# The dashed lines give you the wall speed, not a starting delay

You read the point where each dashed line meets the time axis as a delay before switching begins, longest for ring C. That point does hold useful information, but about something else: how fast the domain walls move. Here is your figure again, so that we can look at the same places.

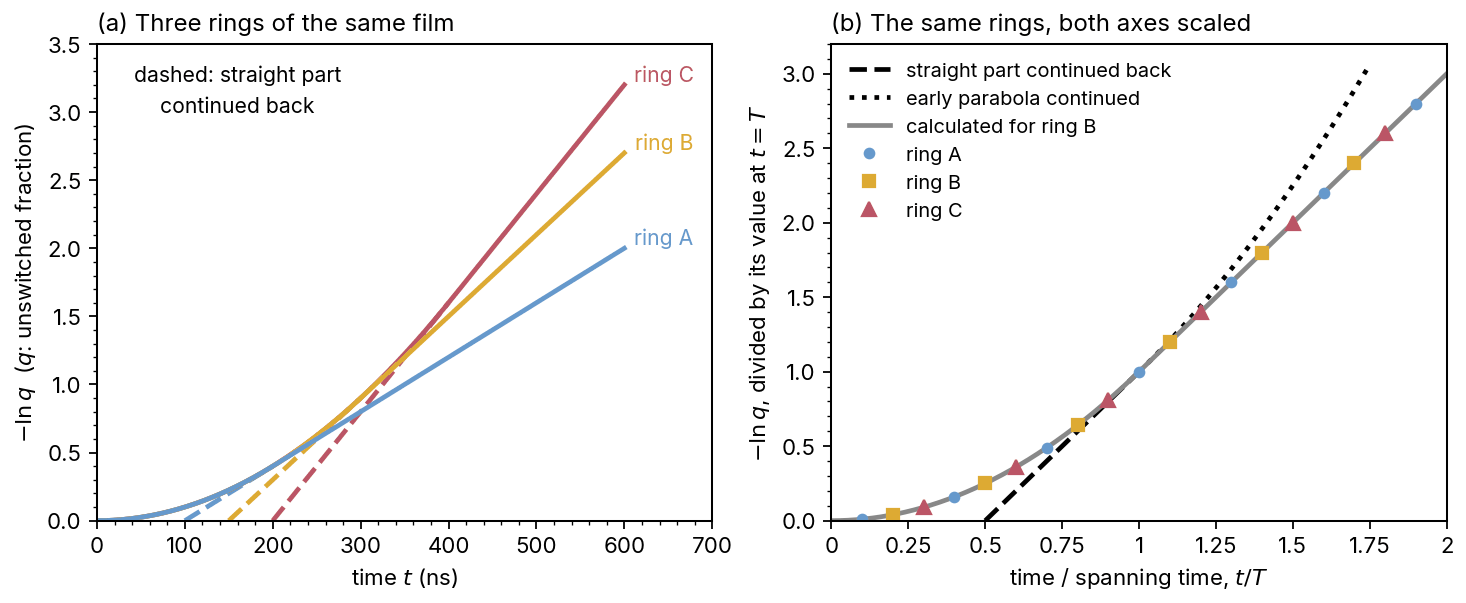

**First, test the delay.** In panel (a), find the foot of the red dashed line on the time axis. Now go straight up to the solid curve. All three rings run together there, with blue drawn on top. Read the height $h$ and work out $e^{-h}$, the fraction still unswitched. About a third of ring C has already switched, on average, at the moment you took for its start.

**So what is the foot?** The curves are calculated for an idealised ferroelectric film under a constant field. Small switched regions, called nuclei, appear at random along the ring. Each sends out two walls, one each way round, at constant speed $v$.

Pick one point on the ring. The height $-\ln q$ is the expected number of nuclei that could have reached it by time $t$. Walls arrive from both sides, so the length of ring within reach is $2vt$. It grows steadily until it equals the whole circumference $L$, at the spanning time

$$T=\frac{L}{2v}.$$

The slope of the curve is proportional to this length. It therefore climbs evenly from zero until $T$, and then stays constant because there is no more ring to add.

Up to $T$, then, the average slope is half the final slope. A line with the full final slope needs only half the time to cover the same height. Continued back from $T$, it reaches zero at $T/2$. Panel (b) shows this for all three rings at once: look where the black dashed line starts.

**Now get the speed.** You need one thing that isn't printed on the figure, the circumference. The rings were calculated with 200 nm (A), 300 nm (B) and 400 nm (C). For ring B:

- The yellow dashed line meets the axis at about 150 ns.
- Doubling gives $T\approx300$ ns.
- So $v=L/(2T)\approx300/(2\times300)=0.5$ nm/ns.

Do the same with the red and blue lines. The feet differ, but the speed should not: a larger ring simply takes longer to span. If you had used the foot itself as the spanning time, every speed would have come out twice too large.

**Why not read $T$ directly, where the curve becomes straight?** Try it on the solid red curve. The bend fades so gently into the line that your eye can't fix the place. In panel (b), at $t/T=0.9$, the curve is at 0.81 and the dashed line at 0.80. The foot is a clean crossing, so it gives the hidden time much more sharply.

**The slope gives a second parameter.** Once the whole ring is within reach, the slope is $IL$, where $I$ is the number of nuclei per length and time. Ring B rises from 0.9 at 300 ns to 2.7 at 600 ns:

$$IL=\frac{2.7-0.9}{300\ \text{ns}}=0.006\ \text{ns}^{-1},$$

$$I=\frac{0.006\ \text{ns}^{-1}}{300\ \text{nm}}=2\times10^{-5}\ \text{nm}^{-1}\,\text{ns}^{-1}.$$

This also explains why ring C, which you had starting last, is the one with the least unswitched material at 600 ns. It has more length on which a nucleus can form.

Without the circumference you would still get $T$, but not $v$. A ring twice as long, with walls twice as fast and half as many nuclei per length, would draw exactly the same curve.

If you try this on measured data, check that the walls really can run all the way round. In a real film, grain boundaries may stop them, and then the foot no longer has to lie at $L/(4v)$.